# Keldysh rotation and the fluctuation-dissipation theorem

## The branch matrix

We set $\hbar=1$, so that frequencies are energies, and write $\beta=1/k_BT$. A system is prepared at time $t_0$ in the density matrix $\rho$. Operators are in the Heisenberg picture, and $\langle\cdots\rangle=\mathrm{Tr}(\rho\cdots)$. The contour $C$ runs from $t_0$ to $+\infty$ on branch 1 and back to $t_0$ on branch 2, with the same Hamiltonian on both.

Let $\psi$ annihilate a fermion ($\zeta=-1$) or a boson ($\zeta=+1$). Orbital labels are suppressed and are summed over in products. The contour-ordered Green's function is

$$G(z,z')=-i\langle T_C\,\psi(z)\psi^\dagger(z')\rangle ,$$

where $T_C$ moves the operator that is later on the contour to the left, with a factor $\zeta$ for each exchange. The two possible orderings define

$$G^>(t,t')=-i\langle\psi(t)\psi^\dagger(t')\rangle,\qquad G^<(t,t')=-i\zeta\langle\psi^\dagger(t')\psi(t)\rangle . \tag{1}$$

For a Hermitian bosonic coordinate $X$ with $\langle X\rangle=0$, the propagator $D$ is defined in the same way, with $\zeta=+1$ and with both $\psi$ and $\psi^\dagger$ replaced by $X$.

Let $G_{ab}(t,t')$ be the value of $G$ with $z$ on branch $a$ and $z'$ on branch $b$. Every point of branch 2 is later on the contour than every point of branch 1, and on branch 2 the contour order is the reverse of the time order. With $\theta=\theta(t-t')$ and $\bar\theta=\theta(t'-t)=1-\theta$, the branch matrix is therefore

$$\hat G=\begin{pmatrix}G_{11}&G_{12}\\ G_{21}&G_{22}\end{pmatrix}=\begin{pmatrix}\theta G^>+\bar\theta G^<&G^<\\ G^>&\theta G^<+\bar\theta G^>\end{pmatrix}. \tag{2}$$

Adding the diagonal entries gives, for any $\rho$,

$$G_{11}+G_{22}=G_{12}+G_{21}. \tag{3}$$

## The rotation

Define the retarded, advanced and Keldysh functions by

$$G^R=\theta\,(G^>-G^<),\qquad G^A=-\bar\theta\,(G^>-G^<),\qquad G^K=G^>+G^< . \tag{4}$$

Comparison with (2) shows that

$$G^R=G_{11}-G_{12},\qquad G^A=G_{11}-G_{21},\qquad G^R-G^A=G^>-G^< . \tag{5}$$

Introduce the Pauli matrix $\tau_3$, the unitary matrix $L$ and the rotated function $\check G$:

$$\tau_3=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad L=\frac{1}{\sqrt2}\begin{pmatrix}1&-1\\1&1\end{pmatrix},\qquad \check G=L\tau_3\hat GL^\dagger .$$

Multiplying out,

$$\check G=\frac12\begin{pmatrix}G_{11}-G_{12}+G_{21}-G_{22}&G_{11}+G_{12}+G_{21}+G_{22}\\ G_{11}-G_{12}-G_{21}+G_{22}&G_{11}+G_{12}-G_{21}-G_{22}\end{pmatrix}.$$

Now eliminate $G_{22}$ with (3). The lower left entry vanishes, and the upper right entry becomes $G_{12}+G_{21}$. The diagonal entries become $G_{11}-G_{12}$ and $G_{11}-G_{21}$. By (4) and (5),

$$\boxed{\;\check G=L\tau_3\hat GL^\dagger=\begin{pmatrix}G^R&G^K\\0&G^A\end{pmatrix}\;} \tag{6}$$

## The Dyson equation

Split the Hamiltonian into a quadratic part, with Green's function $G_0$, and a perturbation. Take $\rho$ to be Gaussian, with no condensate or pairing averages of $\psi$. Wick's theorem then gives the contour Dyson equation

$$G=G_0+G_0\circ\Sigma\circ G ,$$

where $\Sigma$ is the self-energy and $\circ$ denotes integration over a contour time.

Branch 2 is traversed backwards, so it contributes to a contour integral with a minus sign. The branch matrix of $P\circ Q$ is thus $\hat P\tau_3\hat Q$, where a product now includes integration over the intermediate real time from $t_0$ to $\infty$. Inserting $L^\dagger L=1$,

$$L\tau_3(\hat P\tau_3\hat Q)L^\dagger=(L\tau_3\hat PL^\dagger)(L\tau_3\hat QL^\dagger)=\check P\check Q .$$

The rotation turns contour convolutions into matrix products, and with $\check\Sigma=L\tau_3\hat\Sigma L^\dagger$ the Dyson equation reads

$$\check G=\check G_0+\check G_0\check\Sigma\check G . \tag{7}$$

Both $\check G$ and $\check G_0$ have the form (6), so the lower left entry of (7) is $0=G_0^A\,\check\Sigma_{21}\,G^R$. Taking $G_0^A$ and $G^R$ to be invertible, we obtain $\check\Sigma_{21}=0$ and may write

$$\check\Sigma=\begin{pmatrix}\Sigma^R&\Sigma^K\\0&\Sigma^A\end{pmatrix}.$$

A time-local term $v(t)$ in $\Sigma$ has the branch matrix $v(t)\tau_3\delta(t-t')$, which rotates into a multiple of the unit matrix. It adds equally to $\Sigma^R$ and $\Sigma^A$ and does not enter $\Sigma^K$.

Triangular matrices are closed under multiplication:

$$\check P\check Q=\begin{pmatrix}P^RQ^R&P^RQ^K+P^KQ^A\\0&P^AQ^A\end{pmatrix}. \tag{8}$$

For any triangular self-energy, every term of the series $\check G_0+\check G_0\check\Sigma\check G_0+\cdots$ is therefore triangular: the Dyson equation preserves the form (6). Applying (8) twice to (7) gives

$$G^{R,A}=G_0^{R,A}+G_0^{R,A}\Sigma^{R,A}G^{R,A}, \tag{9}$$

$$G^K=G_0^K+G_0^R\Sigma^RG^K+G_0^R\Sigma^KG^A+G_0^K\Sigma^AG^A .$$

To solve the last equation, collect the terms in $G^K$:

$$(1-G_0^R\Sigma^R)\,G^K=G_0^K(1+\Sigma^AG^A)+G_0^R\Sigma^KG^A .$$

The series generated by (9) can also be summed as $G^R=(1+G^R\Sigma^R)G_0^R$, which implies $(1+G^R\Sigma^R)(1-G_0^R\Sigma^R)=1$. Multiplying from the left by $1+G^R\Sigma^R$ then yields

$$G^K=(1+G^R\Sigma^R)\,G_0^K\,(1+\Sigma^AG^A)+G^R\Sigma^KG^A . \tag{10}$$

The first term propagates the initial occupations contained in $G_0^K$, and the second is generated by $\Sigma^K$.

## Thermal equilibrium

In this section the Gaussian premise is replaced by that of equilibrium. The full Hamiltonian $H$ is independent of time and commutes with the particle number $N$, and $\rho=e^{-\beta(H-\mu N)}/Z$, with chemical potential $\mu$ and partition function $Z$. Since $\rho$ commutes with $H$, all functions depend on the time difference $t$, and we define $G(\omega)=\int dt\,e^{i\omega t}G(t)$.

Let $|m\rangle$ be common eigenstates of $H$ and $N$, with eigenvalues $E_m$, $N_m$ and probabilities $p_m=e^{-\beta(E_m-\mu N_m)}/Z$. Insert a complete set of them into (1) and use $\langle m|\psi(t)|n\rangle=e^{-i(E_n-E_m)t}\langle m|\psi|n\rangle$. With $W_{mn}=\langle m|\psi|n\rangle\langle n|\psi^\dagger|m\rangle$,

$$G^>(\omega)=-2\pi i\sum_{mn}p_mW_{mn}\,\delta(\omega-E_n+E_m),$$

$$G^<(\omega)=-2\pi i\,\zeta\sum_{mn}p_nW_{mn}\,\delta(\omega-E_n+E_m).$$

Because $\psi$ removes one particle, a nonzero $W_{mn}$ requires $N_n=N_m+1$, while the delta function sets $E_n-E_m=\omega$. In every term, then, $p_n/p_m=e^{-x}$ with $x=\beta(\omega-\mu)$. This factor comes out of the sum and gives the Kubo-Martin-Schwinger relation

$$G^<(\omega)=\zeta e^{-x}\,G^>(\omega). \tag{11}$$

By (4) and (5), $G^K=(1+\zeta e^{-x})G^>$ and $G^R-G^A=(1-\zeta e^{-x})G^>$. For fermions the ratio of the two prefactors is $\tanh(x/2)$, so

$$\boxed{\;G^K(\omega)=\tanh\frac{\beta(\omega-\mu)}{2}\,\big[G^R(\omega)-G^A(\omega)\big]\;} \tag{12}$$

For bosons the ratio is $\coth(x/2)$, provided $x\neq0$. A phonon coordinate $X$ commutes with $N$, so its matrix elements connect states with $N_n=N_m$. The chemical potential then cancels from $p_n/p_m$, leaving $x=\beta\omega$, and for $\omega\ne0$

$$\boxed{\;D^K(\omega)=\coth\frac{\beta\omega}{2}\,\big[D^R(\omega)-D^A(\omega)\big]\;} \tag{13}$$

The thermal factors equal $1-2n_F$ and $1+2n_B$, where $n_F=1/(e^x+1)$ and $n_B=1/(e^x-1)$ are the Fermi and Bose functions. No expansion in the interaction was used in (11) to (13).

### Fluctuation and dissipation

By (1) and (4), $S(\omega)=\tfrac i2D^K(\omega)$ is the Fourier transform of $\tfrac12\langle X(t)X(0)+X(0)X(t)\rangle$, the symmetrized fluctuation spectrum.

Under a weak perturbation $-f(t)X$, the Kubo formula gives the susceptibility $\chi=-D^R$. For $f=f_0\cos\omega t$ the induced displacement is $f_0(\mathrm{Re}\,\chi\,\cos\omega t+\mathrm{Im}\,\chi\,\sin\omega t)$. The absorbed power $f\,d\langle X\rangle/dt$ therefore has the period average $\tfrac12f_0^2\,\omega\,\mathrm{Im}\,\chi$.

The commutator of two Hermitian operators is anti-Hermitian, so $D^R(t)$ is real, and (4) gives $D^A(t)=D^R(-t)$. Hence $D^A(\omega)=D^R(\omega)^*$ and $D^R-D^A=-2i\,\mathrm{Im}\,\chi$. Equation (13) becomes

$$S(\omega)=\coth\frac{\beta\omega}{2}\;\mathrm{Im}\,\chi(\omega), \tag{14}$$

which fixes the equilibrium fluctuations in terms of the dissipation and the temperature.

## A damped phonon

Consider a mode of frequency $\Omega$, with $X=b+b^\dagger$, coupled to harmonic oscillators $a_k$:

$$H=\Omega\,b^\dagger b+\sum_k\Big[\omega_ka_k^\dagger a_k+g_kX(a_k+a_k^\dagger)+\frac{g_k^2}{\omega_k}X^2\Big].$$

The oscillators are grouped into baths $j$, each thermal at $t_0$ with inverse temperature $\beta_j$. The mode starts in a Gaussian state of zero mean, uncorrelated with the baths.

The free commutator gives $D_0^R(t)=-2\theta(t)\sin\Omega t$, so $D_0^R(\omega)=2\Omega/(\omega^2-\Omega^2)$ for $\mathrm{Im}\,\omega>0$. The free propagator $d_k$ of $a_k+a_k^\dagger$ has the same form with $\omega_k$ in place of $\Omega$. Because $H$ is quadratic, the self-energy $\Pi$ consists of the lines $g_k^2d_k$ and the local terms $2g_k^2/\omega_k$.

We choose Ohmic baths, $\sum_{k\in j}g_k^2\,\delta(\nu-\omega_k)=\gamma_j\nu/2\pi\Omega$, and send their upper cutoff to infinity after combining the two contributions. The residue at $\nu=\omega$ gives

$$\Pi_j^R=\int_0^\infty\! d\nu\,\frac{\gamma_j\nu}{2\pi\Omega}\Big[\frac{2\nu}{\omega^2-\nu^2}+\frac2\nu\Big]=\frac{\gamma_j}{\pi\Omega}\int_0^\infty\!\frac{\omega^2\,d\nu}{\omega^2-\nu^2}=-\frac{i\gamma_j\omega}{2\Omega}.$$

With $\gamma=\sum_j\gamma_j$, equation (9) has the solution

$$D^R(\omega)=\frac{2\Omega}{\omega^2-\Omega^2+i\gamma\omega},\qquad \mathrm{Im}\,\chi=\frac{2\Omega\gamma\omega}{(\omega^2-\Omega^2)^2+\gamma^2\omega^2}. \tag{15}$$

We take $0<\gamma<2\Omega$, so that the poles lie at $\pm\Omega_1-i\gamma/2$ with $\Omega_1=\sqrt{\Omega^2-\gamma^2/4}$.

### The steady state

In the first term of (10), $D_0^K(t,t')$ is a sum of products of free oscillations $u$, each annihilated by $(D_0^R)^{-1}$. Since $(D^R)^{-1}(1+D^R\Pi^R)=(D_0^R)^{-1}$, the function $(1+D^R\Pi^R)u$ solves the homogeneous damped equation and decays as $e^{-\gamma(t-t_0)/2}$. The advanced factor acts likewise on $t'$. For $t_0\to-\infty$ this term vanishes, leaving $D^K(\omega)=D^R\Pi^KD^A$.

Each $d_k$ obeys (13) at the temperature of its own bath, and the local terms drop out of $\Pi^K$ and $\Pi^R-\Pi^A$. Thus $\Pi^K=\sum_j\coth(\beta_j\omega/2)\,(\Pi_j^R-\Pi_j^A)$, where $\Pi_j^R-\Pi_j^A=-i\gamma_j\omega/\Omega$. Subtracting the inverses of the two equations (9) gives $D^R-D^A=D^R(\Pi^R-\Pi^A)D^A$, and therefore

$$D^K=F(\omega)\,(D^R-D^A),\qquad F(\omega)=\sum_j\frac{\gamma_j}{\gamma}\coth\frac{\beta_j\omega}{2}. \tag{16}$$

When all baths have the same temperature, (16) reduces to (13), whatever the initial Gaussian state of the mode.

### The variance

For a single temperature, integrate (14) over frequency. Since $\mathrm{Re}\,\chi$ is even and the hyperbolic cotangent is odd,

$$\langle X^2\rangle=\int\frac{d\omega}{2\pi}\,S(\omega)=\frac{1}{2\pi i}\,\mathrm{P}\!\!\int d\omega\,\coth\frac{\beta\omega}{2}\,\chi(\omega).$$

Close the path in the upper half plane, where $\chi$ is analytic and falls off as $\omega^{-2}$. The hyperbolic cotangent has poles of residue $2/\beta$ at $\omega=i\nu_\ell$, with $\nu_\ell=2\pi\ell/\beta$, and the pole at the origin counts one half in the principal value. Hence

$$\langle X^2\rangle=\frac{2}{\beta\Omega}+\frac{4\Omega}{\beta}\sum_{\ell=1}^\infty\frac{1}{\nu_\ell^2+\gamma\nu_\ell+\Omega^2}. \tag{17}$$

For $\gamma\to0$ this is the partial-fraction series of $\coth(\beta\Omega/2)$. Each term of the sum decreases with $\gamma$, so damping lowers the variance.

With $s=\beta(\gamma/2+i\Omega_1)/2\pi$, the denominator factorizes as $(2\pi/\beta)^2(\ell+s)(\ell+s^*)$. The digamma function $\Psi$ satisfies $\sum_{\ell\ge1}|\ell+s|^{-2}=\mathrm{Im}\,\Psi(1+s)/\mathrm{Im}\,s$, which gives

$$\langle X^2\rangle=\frac{2}{\beta\Omega}+\frac{2\Omega}{\pi\Omega_1}\,\mathrm{Im}\,\Psi(1+s). \tag{18}$$

For several baths, (16) is linear in the thermal factors, so the variance is the mean of (18) with weights $\gamma_j/\gamma$.

## Numerical illustration: the optical phonon of silicon

The compiled transverse optical wavenumber of Si at 300 K is 517 cm⁻¹ (Ioffe Institute), corresponding to $\Omega=$ 64.1 meV. We assume a damping $\gamma=$ 1 meV and hold both $\Omega$ and $\gamma$ fixed as the temperature changes, so the results are those of the model. The mode is coupled to one bath at 300 K, to one bath at 600 K, or to both with $\gamma_1=\gamma_2=\gamma/2$.

In all three cases (15) gives the same response, with $\mathrm{Im}\,\chi(\Omega)=2/\gamma=$ 2 meV⁻¹. From (4), (5) and (16), $D^</D^>=(F-1)/(F+1)$ and $S(\Omega)=2F(\Omega)/\gamma$.

| Quantity | 300 K | 600 K | Both baths |
|---|---|---|---|
| $F(\Omega)$ | 1.1829 | 1.8148 | 1.4988 |
| Occupation $[F(\Omega)-1]/2$ | 0.0914 | 0.407 | 0.249 |
| $D^<(\Omega)/D^>(\Omega)$ | 0.0838 | 0.289 | 0.200 |
| $S(\Omega)$ in meV⁻¹ | 2.37 | 3.63 | 3.00 |
| $\langle X^2\rangle$ from (18) | 1.1814 | 1.8143 | 1.4979 |

With a single bath, damping lowers the variance below its undamped value $F(\Omega)$ by 0.12% at 300 K and by 0.024% at 600 K. Doubling the temperature multiplies the variance by 1.54, less than the factor 2 by which the first term of (17) grows.

With both baths, define a frequency-dependent temperature by $\coth(\omega/2k_BT_{\rm eff})=F(\omega)$. As $\omega\to0$, the expansion $\coth y\simeq1/y$ gives the mean of the bath temperatures, $T_{\rm eff}=$ 450 K. At $\omega=\Omega$ the tabulated $F$ gives the larger value $T_{\rm eff}=$ 462 K. This steady state has the triangular form (6) and the same $D^R$ and $D^A$ as the two equilibrium states, but no single temperature makes it satisfy (13).

The plot below shows $T_{\rm eff}$ against $\omega$ for the bath at 300 K alone, for the bath at 600 K alone, and for both with $\gamma_1=\gamma_2$. A single bath gives a horizontal line, as the fluctuation-dissipation theorem (13) requires. With both baths, $T_{\rm eff}$ starts at the mean of 450 K, passes through 462 K at $\omega=\Omega$, and keeps rising toward the temperature of the hotter bath.

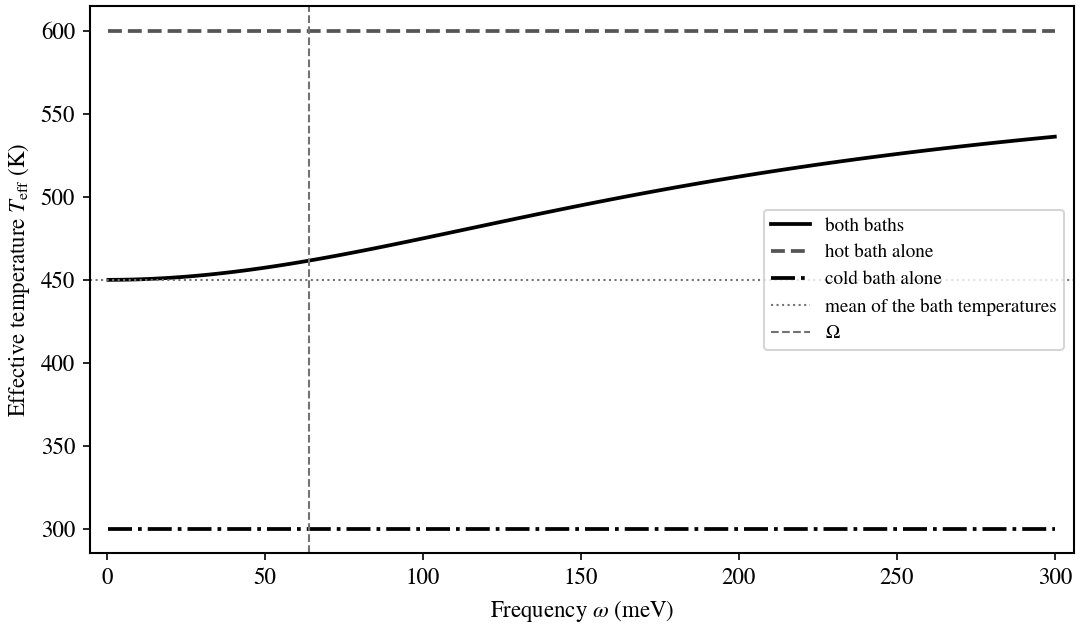

